# Littrow grating under a curved wavefront: spread of the selected wavelength and its cancellation by bending

## 1. Premises and conventions

**Model.** A line-narrowed laser has a reflection grating as its rear end. The beam crosses a thermal lens in the purge gas in front of the grating and arrives with a cylindrical wavefront.

1. Grooves, cylinder axis of the wavefront and bending axis of the grating are parallel. All rays lie in the plane perpendicular to them.
2. The lens lies wholly in front of the grating. The gas between lens and grating is uniform, and $\lambda$ denotes the wavelength in this gas.
3. Rays follow geometrical optics. Over one groove pitch $d$ the ray direction and the grating normal are treated as constant.
4. The pitch $d$, measured along the grating surface, is the same everywhere, also after bending. The diffraction order $m$ is fixed.
5. The *local wavelength* at a point $P$ of the grating is the $\lambda$ for which the ray striking $P$ is diffracted back along itself. The broadening $\Delta\lambda$ is the range of local wavelengths over the beam.

**Symbols.**

- $O$: point where the central ray meets the grating.
- $\theta$: angle between central ray and grating normal at $O$, with $0<\theta<\pi/2$.
- $\lambda_0$: local wavelength at $O$.
- $R$: radius of the wavefront through $O$. $R>0$ for a diverging beam (centre of curvature $C$ on the incident side), $R<0$ for a converging beam.
- $\rho$: radius of the grating surface. $\rho>0$ if its centre $G$ is on the incident side, so that the grating is concave towards the beam. A flat grating has $1/\rho=0$.
- $w$: beam width, the chord of the wavefront through $O$ between the two edge rays.

## 2. Local Littrow condition

Let a ray strike $P$ at the angle $\theta_P$ from the local normal. From one groove to the next the incoming path grows by $d\sin\theta_P$. The returning path grows by the same amount, because the ray goes back along itself. Constructive interference in order $m$ requires

$$2d\sin\theta_P=m\lambda .$$

At $O$ this reads $2d\sin\theta=m\lambda_0$. Division removes $d$ and $m$:

$$\boxed{\lambda_P=\lambda_0\,\frac{\sin\theta_P}{\sin\theta}}\qquad(1)$$

The task is now to find how $\theta_P$ varies over the beam.

## 3. Flat grating

Let the ray at $P$ be turned by $\alpha$ against the central ray, with $\alpha$ positive where the turn increases the angle of incidence. The normal of a flat grating has one direction, hence

$$\theta_P=\theta+\alpha .$$

The edge rays have $\alpha=\pm\alpha_e$. The chord of a circle of radius $|R|$ gives $w=2|R|\sin\alpha_e$.

For $\theta+\alpha_e<\pi/2$ the sine rises monotonically over the beam, so the extreme local wavelengths belong to the edge rays:

$$\Delta\lambda_{\rm flat}=\lambda_0\,\frac{\sin(\theta+\alpha_e)-\sin(\theta-\alpha_e)}{\sin\theta}
=\lambda_0\,\frac{2\cos\theta\sin\alpha_e}{\sin\theta}.$$

Insert $2\sin\alpha_e=w/|R|$:

$$\boxed{\Delta\lambda_{\rm flat}=\frac{\lambda_0\,w}{|R|\tan\theta}}\qquad(2)$$

No small-angle expansion was needed, because $w$ is defined as the chord.

## 4. Bent grating: geometry

**Axes.** Put the origin at $O$, the first axis along the grating tangent, the second along the normal towards the incident side. The central ray travels along

$$\mathbf a=(\sin\theta,\,-\cos\theta),$$

and the transverse direction of the beam is

$$\mathbf e=(\cos\theta,\,\sin\theta),\qquad \mathbf a\cdot\mathbf e=0 .$$

The centre of the wavefront is $C=-R\,\mathbf a$.

**Grating surface.** Let $s$ be the arc length from $O$ and $\varphi=s/\rho$. On a circle of radius $\rho$ with centre $G=(0,\rho)$,

$$P=\big(\rho\sin\varphi,\;\rho(1-\cos\varphi)\big).$$

The normal at $P$ is $(-\sin\varphi,\cos\varphi)$: it has turned by $\varphi$.

**Angle of incidence.** The ray has turned by $\alpha$ and the normal by $\varphi$, in the same sense. Therefore

$$\theta_P=\theta+\alpha-\varphi .\qquad(3)$$

**Ray angle.** Resolve the vector from $C$ to $P$ along $\mathbf e$ and $\mathbf a$:

$$x_P=\rho\sin\varphi\cos\theta+\rho(1-\cos\varphi)\sin\theta,$$

$$z_P=R+\rho\sin\varphi\sin\theta-\rho(1-\cos\varphi)\cos\theta .$$

The ray lies on the line through $C$ and $P$, so $\tan\alpha=x_P/z_P$. This holds for both signs of $R$: in a converging beam $z_P<0$, and the ray turns the other way.

## 5. First-order spread

Expand for $|s|\ll|R|,|\rho|$. With $\rho\sin\varphi=s+O(s^3)$ and $\rho(1-\cos\varphi)=O(s^2)$,

$$x_P=s\cos\theta+O(s^2),\qquad z_P=R+O(s),$$

$$\alpha=\frac{s\cos\theta}{R}+O(s^2).$$

Insert this and $\varphi=s/\rho$ into (3):

$$\theta_P=\theta+s\left(\frac{\cos\theta}{R}-\frac1\rho\right)+O(s^2).\qquad(4)$$

The two terms have separate origins:

- $\cos\theta/R$: turning of the ray per unit length of grating. The factor $\cos\theta$ enters because a length $s$ on the grating covers the beam width $s\cos\theta$.
- $1/\rho$: turning of the normal per unit length of grating.

Differentiate (1) at $O$, where $\mathrm d\lambda_P/\mathrm d\theta_P=\lambda_0\cot\theta$:

$$\left.\frac{\mathrm d\lambda_P}{\mathrm ds}\right|_{0}=\frac{\lambda_0}{\tan\theta}\left(\frac{\cos\theta}{R}-\frac1\rho\right).$$

To first order the beam covers the length $w/\cos\theta$ on the grating. Multiplication gives

$$\boxed{\Delta\lambda^{(1)}=\frac{\lambda_0 w}{\tan\theta}\left|\frac1R-\frac{1}{\rho\cos\theta}\right|}\qquad(5)$$

For $1/\rho=0$ this returns (2).

## 6. Cancellation

The bracket in (5) vanishes for

$$\boxed{\rho=\frac{R}{\cos\theta}}\qquad(6)$$

The signs of $\rho$ and $R$ agree. A diverging beam needs a grating concave towards it, a converging beam a convex one.

**Check by optical path.** Let $\ell(s)$ be the path along the ray from the wavefront through $O$ to $P$, counted positive in the direction of travel. Then $\ell=z_P/\cos\alpha-R$. To second order

$$z_P=R+s\sin\theta-\frac{s^2\cos\theta}{2\rho},\qquad \frac1{\cos\alpha}=1+\frac{s^2\cos^2\theta}{2R^2},$$

so that

$$\ell(s)=s\sin\theta+\frac{s^2\cos\theta}{2}\left(\frac{\cos\theta}{R}-\frac1\rho\right)+O(s^3).$$

The linear term is compensated by the equally spaced grooves at $\lambda_0$. The quadratic term is a curvature that the grooves do not compensate. It vanishes under the same condition (6).

The link to the ray picture is $\mathrm d\ell/\mathrm ds=\sin\theta_P$: a step along the surface tangent lengthens the path by the component of the step along the ray.

## 7. What remains after matching

Take $\rho=R/\cos\theta$. Then

$$G-C=\left(0,\frac{R}{\cos\theta}\right)+R\,(\sin\theta,-\cos\theta)=R\tan\theta\,(\cos\theta,\sin\theta)=R\tan\theta\;\mathbf e .$$

The line $CG$ is perpendicular to the central ray. Write the distance of $G$ from the line of a ray turned by $\alpha$ in two ways:

- seen from $C$: $|R|\tan\theta\cos\alpha$, since the ray makes the angle $\pi/2-\alpha$ with $\mathbf e$;
- seen from $P$: $|\rho|\sin\theta_P$, since $PG$ lies along the local normal.

Equate them and use $|\rho|=|R|/\cos\theta$:

$$\sin\theta_P=\sin\theta\cos\alpha,\qquad \lambda_P=\lambda_0\cos\alpha .\qquad(7)$$

The local wavelength has no term linear in $\alpha$. It is greatest at the centre and least at the edges, where $\sin\alpha_e=w/(2|R|)$:

$$\Delta\lambda_{\rm res}=\lambda_0\left(1-\sqrt{1-\frac{w^2}{4R^2}}\right)=\frac{\lambda_0w^2}{8R^2}+O\!\left(\frac{w^4}{R^4}\right).\qquad(8)$$

To leading order, its ratio to the flat-grating spread is

$$\frac{\Delta\lambda_{\rm res}}{\Delta\lambda_{\rm flat}}=\frac{w\tan\theta}{8|R|}.\qquad(9)$$

## 8. Consequences of (5)

Divide (5) by (2):

$$\frac{\Delta\lambda^{(1)}}{\Delta\lambda_{\rm flat}}=\left|1-\frac{R}{\rho\cos\theta}\right|.\qquad(10)$$

| Grating | Ratio (10) |
|---|---|
| flat, $1/\rho=0$ | $1$ |
| matched, $\rho=R/\cos\theta$ | $0$ |
| right magnitude, wrong sign, $\rho=-R/\cos\theta$ | $2$ |
| bent to the wavefront radius, $\rho=R$ | $1/\cos\theta-1$ |

- **The factor $\cos\theta$ matters.** For $\cos\theta<1/2$ the last entry exceeds 1. Bending the grating to the radius of the wavefront itself is then worse than leaving it flat.
- **A fixed bend matches one wavefront radius.** Let $\rho=R_0/\cos\theta$ stay fixed while the thermal lens changes $R$. Then (5) becomes

$$\Delta\lambda^{(1)}=\frac{\lambda_0w}{\tan\theta}\left|\frac1R-\frac1{R_0}\right|.$$

If the lens disappears and the beam becomes plane, $1/R=0$, the spread equals that of a flat grating under a wavefront of radius $R_0$. The bend must therefore follow the lens if the cancellation is to persist.

## 9. Numerical illustration: KrF laser with a thermal lens in the purge gas

**Given:** $R$ = 5 km at the grating. The beam is taken as diverging.

**Assumed for the model:** wavelength $\lambda_0$ = 248 nm, beam width $w$ = 30 mm at the grating, angle $\theta$ = 76°. The results below are those of this model laser.

**Step 1: flat grating.** From (2),

$\Delta\lambda_{\rm flat}=\lambda_0w/(R\tan\theta)$ = 0.371 pm.

**Step 2: matching radius.** From (6),

$\rho=R/\cos\theta$ = 20.7 km, concave towards the beam.

**Step 3: shape of the bend.** The illuminated length is $L=w/\cos\theta$ = 124 mm. At its ends $s=\pm L/2$, and the surface stands above the tangent at $O$ by $\rho(1-\cos\varphi)$, to leading order

$$h=\frac{s^2}{2\rho}=\frac{L^2}{8\rho}=\frac{w^2}{8R\cos\theta}.$$

This gives $h$ = 93.0 nm.

**Step 4: residual spread.** From the leading term of (8),

$\Delta\lambda_{\rm res}=\lambda_0w^2/(8R^2)$ = 1.12 × 10⁻⁶ pm,

which is the fraction 3.01 × 10⁻⁶ of the flat-grating spread, in agreement with (9).

**Step 5: the two wrong bends.**

- $\rho=R$ = 5 km: spread 1.16 pm, larger than for the flat grating, since here $\cos\theta<1/2$.
- $\rho=-R/\cos\theta$, convex towards the beam: spread 0.742 pm, twice the flat-grating value.

How does each bend change the local wavelength across the beam? The first-order shift $\lambda_P-\lambda_0$ is plotted from edge to edge of the beam for the flat grating and the three bends, with $R$ = 5 km, $\lambda_0$ = 248 nm and $\theta$ = 76° held fixed; the difference between the two ends of a line is the spread $\Delta\lambda^{(1)}$. The matched bend keeps the line at zero, the convex bend doubles the slope of the flat grating, and $\rho=R$ overcorrects, giving a steeper slope of the opposite sign.

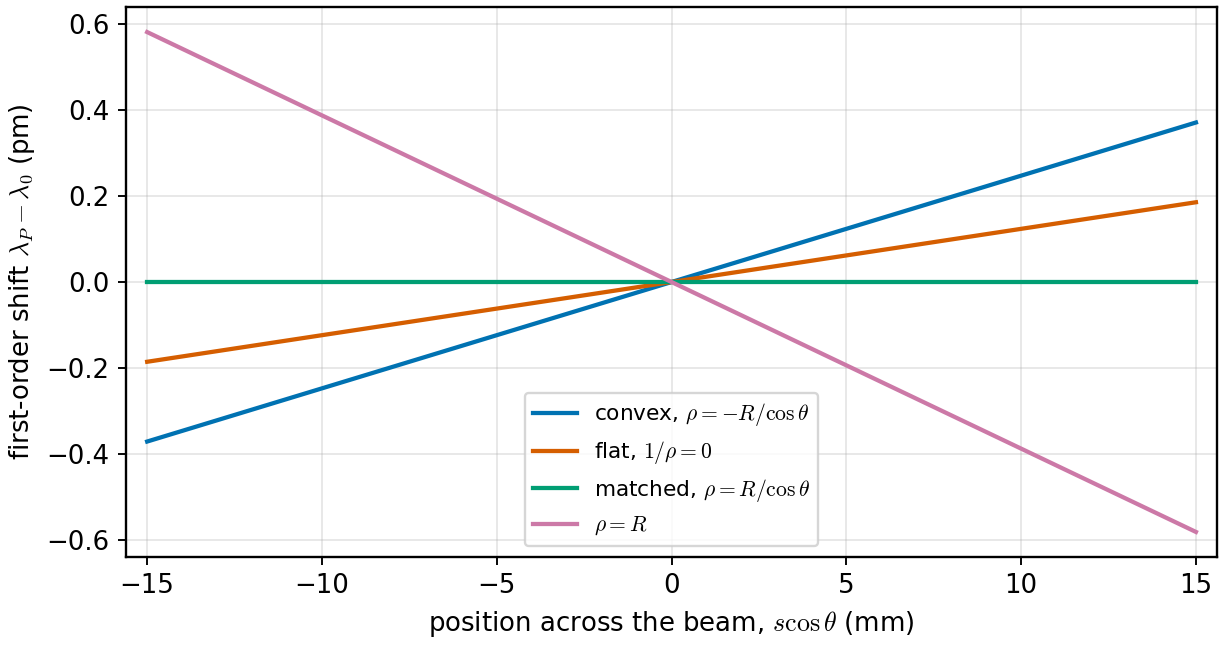

**Result.** In this model the wavefront curvature spreads the local wavelength by 0.371 pm at a flat grating. A concave bend of radius 20.7 km removes the first-order spread and leaves 1.12 × 10⁻⁶ pm.